**How accurate is the saddle-point rate for triplet decay with two accepting modes?**

I model the decay of the benzene triplet to the ground state with two harmonic modes, displaced between the states but unchanged in frequency. All molecular parameters are assumed, so the results are the model's.

| Mode $j$ | $\omega_j/2\pi c$ (cm⁻¹) | Huang–Rhys factor $S_j$ |
|---|---|---|
| 1, CH stretch | 3000 | 0.1 |
| 2, CC stretch | 1600 | 1.2 |

The gap between the vibrational ground levels is $\Delta E/hc$ = 30000 cm⁻¹, and the constant coupling is $V/hc$ = 1 cm⁻¹. Each vibronic line is a normalised Gaussian $g$ with standard deviation $\sigma/hc$ = 1000 cm⁻¹. The triplet's vibrations are thermalised at $T$ = 300 K.

What is the golden-rule rate, how do the modes share the gap, and how large is the saddle-point error?

**Answer**

**Rate as an integral.** Let $P_j(l)$ be the thermal Franck–Condon probability that mode $j$ gains $l$ quanta. The golden rule reads

$$k=\frac{2\pi V^2}{\hbar}\sum_{l_1,l_2}P_1(l_1)P_2(l_2)\,g(\Delta E-l_1\hbar\omega_1-l_2\hbar\omega_2).\tag1$$

For each mode put $D=e^{\sqrt S(a^\dagger-a)}$, $N=a^\dagger a$ and $n=1/(e^{\hbar\omega/k_BT}-1)$. The thermal identity $\langle e^Xe^Y\rangle=e^{\langle X^2+2XY+Y^2\rangle/2}$, for $X,Y$ linear in $a,a^\dagger$, gives

$$\sum_lP(l)z^l=\langle D^\dagger z^NDz^{-N}\rangle=e^{S[(n+1)(z-1)+n(1/z-1)]}.\tag2$$

Insert $g(E)=\int e^{iEt/\hbar-\sigma^2t^2/2\hbar^2}dt/2\pi\hbar$ into (1), and set $\tau=-it$, $z=e^{\omega\tau}$:

$$k=\frac{V^2}{\hbar^2}\int_{-\infty}^{\infty}e^{K(-it)}dt,$$

$$K(\tau)=-\frac{\Delta E\,\tau}{\hbar}+\frac{\sigma^2\tau^2}{2\hbar^2}+\sum_j[A_j+B_j-S_j(2n_j+1)],$$

where $A_j=S_j(n_j+1)e^{\omega_j\tau}$ and $B_j=S_jn_je^{-\omega_j\tau}$.

**Saddle and correction.** For real $\tau$, $K''\ge\sigma^2/\hbar^2>0$, so $K'=0$ has one real root $\tau_*$:

$$\Delta E=\sum_j\hbar\omega_j(A_j-B_j)+\sigma^2\tau_*/\hbar.\tag3$$

There $K_0=K(\tau_*)$, and the derivatives of order $m\ge2$ are

$$K_m=\sum_j\omega_j^m[A_j+(-1)^mB_j]+\delta_{m2}\,\sigma^2/\hbar^2.$$

Since $K$ is entire and the Gaussian suppresses the contour's ends, shift the contour to $\tau=\tau_*+iu$ and expand:

$$e^K=e^{K_0-K_2u^2/2}\left[1-\frac{iK_3u^3}{6}+\frac{K_4u^4}{24}-\frac{K_3^2u^6}{72}+\dots\right].$$

Odd terms integrate to zero, while the Gaussian averages are $\langle u^4\rangle=3/K_2^2$ and $\langle u^6\rangle=15/K_2^3$. Hence $k\approx k_0(1+\epsilon)$, with

$$\boxed{k_0=\frac{V^2}{\hbar^2}\sqrt{\frac{2\pi}{K_2}}\,e^{K_0},\qquad\epsilon=\frac{K_4}{8K_2^2}-\frac{5K_3^2}{24K_2^3}.}$$

For one mode at $T=0$ with $\sigma\to0$, $K_m=p\,\omega^m$, where $p=\Delta E/\hbar\omega$. Then $\epsilon=-1/(12p)$, Stirling's correction to the Poisson weight $e^{-S}S^p/p!$.

**Numbers.** The frequencies are $\omega_1$ = 0.565 fs⁻¹ and $\omega_2$ = 0.301 fs⁻¹, with $n_1$ = 5.64 × 10⁻⁷ and $n_2$ = 4.65 × 10⁻⁴. Solving (3) gives $\tau_*$ = 6.79 fs.

The CH term supplies 46.3% of the gap, the CC term 49.5% and the width term 4.3%. The CH stretch competes despite its smaller $S_j$ because its factor $e^{\omega_j\tau_*}$ is 46.3, against 7.73 for CC.

At the saddle:

- $K_0$ = −24.92
- $K_2$ = 2.355 fs⁻²
- $K_3$ = 1.089 fs⁻³
- $K_4$ = 0.5482 fs⁻⁴

With $V/\hbar$ = 1.88 × 10¹¹ s⁻¹, these give $k_0$ = 8.699 × 10⁻⁴ s⁻¹ and $\epsilon$ = −0.654%. The corrected rate is **8.642 × 10⁻⁴ s⁻¹**.

**Check.** Expanding (2) in powers of $z$ gives, with modified Bessel functions $I_l$,

$$P(l)=e^{-S(2n+1)}(1+1/n)^{l/2}I_l\!\left(2S\sqrt{n(n+1)}\right).$$

Summing (1) directly then yields 8.639 × 10⁻⁴ s⁻¹, so $k/k_0-1$ = −0.686%. The estimate $\epsilon$ reproduces this error to within a tenth of its size.

This agreement depends on the linewidth. Along the contour,

$$|e^{K-K_0}|=\exp\Big[-\sum_j(A_j+B_j)(1-\cos\omega_ju)-\frac{\sigma^2u^2}{2\hbar^2}\Big],$$

with $A_j,B_j$ taken at $\tau_*$. The integrand revives where both cosines approach 1. The width damps these revivals, and the expansion about $u=0$ omits them. For an assumed narrower width of 200 cm⁻¹, $\epsilon$ is −0.677%, yet the direct sum gives $k/k_0-1$ = −40%.

The direct-sum error $k/k_0-1$ follows the nearly flat estimate $\epsilon$ only for broad lines, as the plot of both against $\sigma/hc$ shows, with $\Delta E/hc$ = 30000 cm⁻¹, $T$ = 300 K and both modes held fixed. As the width falls from 1000 cm⁻¹ and the revivals are less damped, the error first turns positive, then drops steeply to −40% at 200 cm⁻¹.

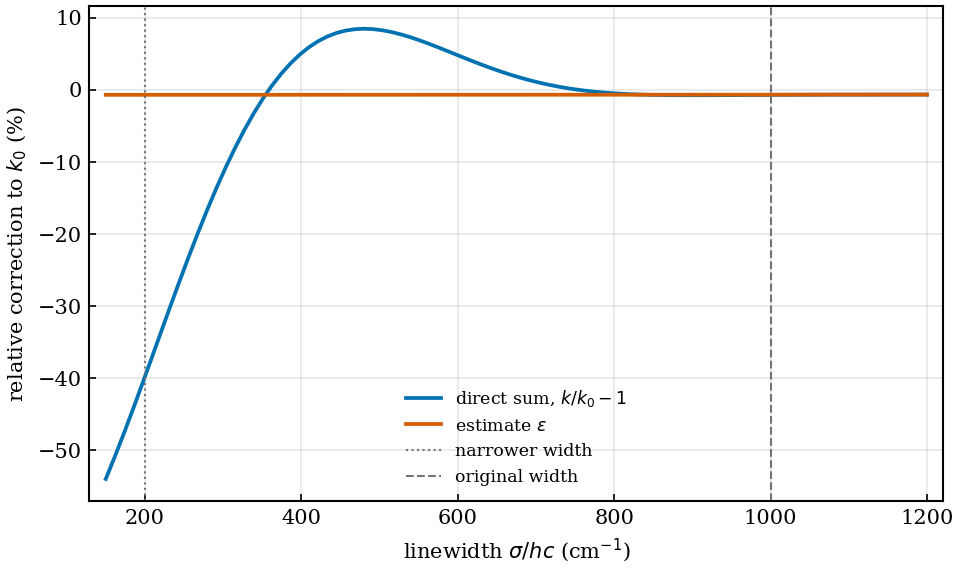

